\section*{Edge or centre? Failure shares of two Weibull modes with equal slope}

\subsection*{The two-mode model}

A planar SiO$_2$ transistor is stressed at constant gate voltage and temperature. Its gate oxide can break down at the gate edge, at time $T_e$, or at the gate centre, at time $T_c$. The model rests on three premises:
\begin{itemize}
\item $T_e$ and $T_c$ are statistically independent.
\item Both follow two-parameter Weibull laws with the same slope $b>0$ and with scales $\eta_e$ and $\eta_c$. All transistors share these parameters.
\item The transistor fails at the first breakdown, $T=\min(T_e,T_c)$, and the location of that breakdown is the cause of failure.
\end{itemize}
For mode $i=e,c$ the survival probability and the hazard (the failure rate of those still intact) are
\begin{equation}
S_i(t)=\exp\!\left[-\left(\frac{t}{\eta_i}\right)^{b}\right],\qquad
h_i(t)=-\frac{d\ln S_i}{dt}=\frac{b}{\eta_i}\left(\frac{t}{\eta_i}\right)^{b-1},\qquad t>0 .
\label{eq:mode}
\end{equation}

\subsection*{The first failure}

The transistor is intact at $t$ if both regions are intact. Independence turns this into a product, $S=S_eS_c$, so the hazards add, $h=h_e+h_c$. Since both exponents contain the same power of $t$, they merge into one Weibull law:
\begin{equation}
S(t)=\exp\!\left[-\left(\frac{t}{\eta}\right)^{b}\right],\qquad
\eta^{-b}=\eta_e^{-b}+\eta_c^{-b},\qquad
\eta=\eta_e\left[1+\left(\frac{\eta_e}{\eta_c}\right)^{b}\right]^{-1/b}.
\label{eq:first}
\end{equation}

\subsection*{The share of each mode}

An edge failure between $t$ and $t+dt$ requires that the edge breaks down in this interval while the centre is still intact. Its probability is $h_eS_e\,S_c\,dt=h_eS\,dt$. The probability of an edge failure up to time $t$ is therefore
\begin{equation}
G_e(t)=\int_0^t h_e(t')\,S(t')\,dt' ,
\label{eq:Ge}
\end{equation}
and $G_c$ follows with $h_c$ in place of $h_e$. Given a failure at time $t$, the probability that the edge caused it is
\begin{equation}
p_e=\frac{h_e(t)}{h_e(t)+h_c(t)}
=\frac{\eta_e^{-b}}{\eta_e^{-b}+\eta_c^{-b}}
=\left(\frac{\eta}{\eta_e}\right)^{b}.
\label{eq:share}
\end{equation}
The factor $b\,t^{b-1}$ has cancelled, so $p_e$ does not depend on $t$. Inserting $h_e=p_e h$ into the integral and using $hS=-dS/dt$ gives
\begin{equation}
G_e(t)=p_e\,[1-S(t)] .
\label{eq:factor}
\end{equation}
The joint probability of cause and failure time is a product: the two are independent. For $t\to\infty$, $G_e$ tends to $p_e$, which is thus also the edge share of all failures. Likewise $p_c=(\eta/\eta_c)^b=1-p_e$.

\subsection*{Numbers}

Take the assumed values $b=1.5$, $\eta_e=2000$ s and $\eta_c=3000$ s. Equation~(\ref{eq:first}) gives $\eta=1497$ s, and the shares are $p_e=0.6475$ and $p_c=0.3525$.

The table tests these shares. Its values of $G_e$ and $G_c$ come from numerical integration of (\ref{eq:Ge}), without use of (\ref{eq:share}) or (\ref{eq:factor}).

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $G_e(t)$ & $G_c(t)$ & $G_e/(G_e+G_c)$\\ \hline
500 & 0.1137 & 0.0619 & 0.6475\\
1500 & 0.4100 & 0.2232 & 0.6475\\
4000 & 0.6393 & 0.3480 & 0.6475
\end{tabular}
\end{center}

The number of failures grows down the table, while the edge share stays at $p_e$.

The shares also tell what removing a mode would gain. If a process change eliminates edge breakdown and leaves the law of $T_c$ unchanged, the scale of the first failure rises from $\eta$ to
\begin{equation}
\eta_c=\eta\,p_c^{-1/b},
\label{eq:gain}
\end{equation}
here by a factor of 2.00.

\subsection*{Comparison with the general statement}

For $m$ mutually independent modes with common slope $b$, the general statement reads
\begin{equation}
\eta^{-b}=\sum_{j=1}^{m}\eta_j^{-b},\qquad
p_i=\left(\frac{\eta}{\eta_i}\right)^{b},\qquad
\sum_{i=1}^{m}p_i=1 .
\label{eq:general}
\end{equation}
With $m=2$ it is the result above. Conversely, the two-mode model proves it for any $m>2$. Select mode $i$ and combine all others into one rival, whose breakdown time is the earliest of theirs. The product of their survival probabilities is again a Weibull law with slope $b$, and its scale obeys
\begin{equation}
\eta_{\mathrm{rest}}^{-b}=\sum_{j\ne i}\eta_j^{-b}.
\label{eq:rest}
\end{equation}
Mode $i$ and its rival are independent and have equal slopes. Putting $\eta_i$ for $\eta_e$ and $\eta_{\mathrm{rest}}$ for $\eta_c$ in (\ref{eq:first}) and (\ref{eq:share}) yields (\ref{eq:general}).

The two-mode model also shows where the equal slope enters. With separate slopes $b_e$ and $b_c$, the hazard ratio is
\begin{equation}
\frac{h_e(t)}{h_c(t)}=\frac{b_e}{b_c}\,\frac{\eta_c^{\,b_c}}{\eta_e^{\,b_e}}\;t^{\,b_e-b_c}.
\label{eq:unequal}
\end{equation}
It is constant in time if and only if $b_e=b_c$. If $b_e>b_c$, the edge share among failures at time $t$ increases with $t$; if $b_e<b_c$, it decreases.

The plot below shows the edge share among failures at time $t$, $h_e/(h_e+h_c)$, for three edge slopes $b_e$, with $b_c=1.5$, $\eta_e=2000$ s and $\eta_c=3000$ s held fixed. For equal slopes it is a horizontal line at $p_e=0.6475$, whereas it rises with time for the assumed value $b_e=2$ and falls for the assumed value $b_e=1$.

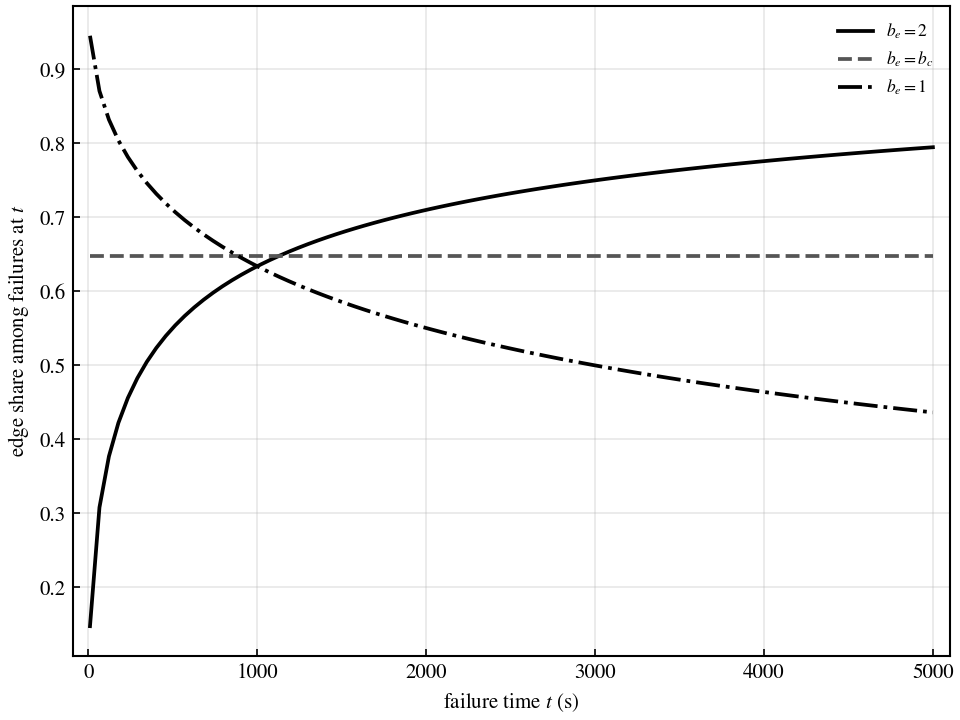

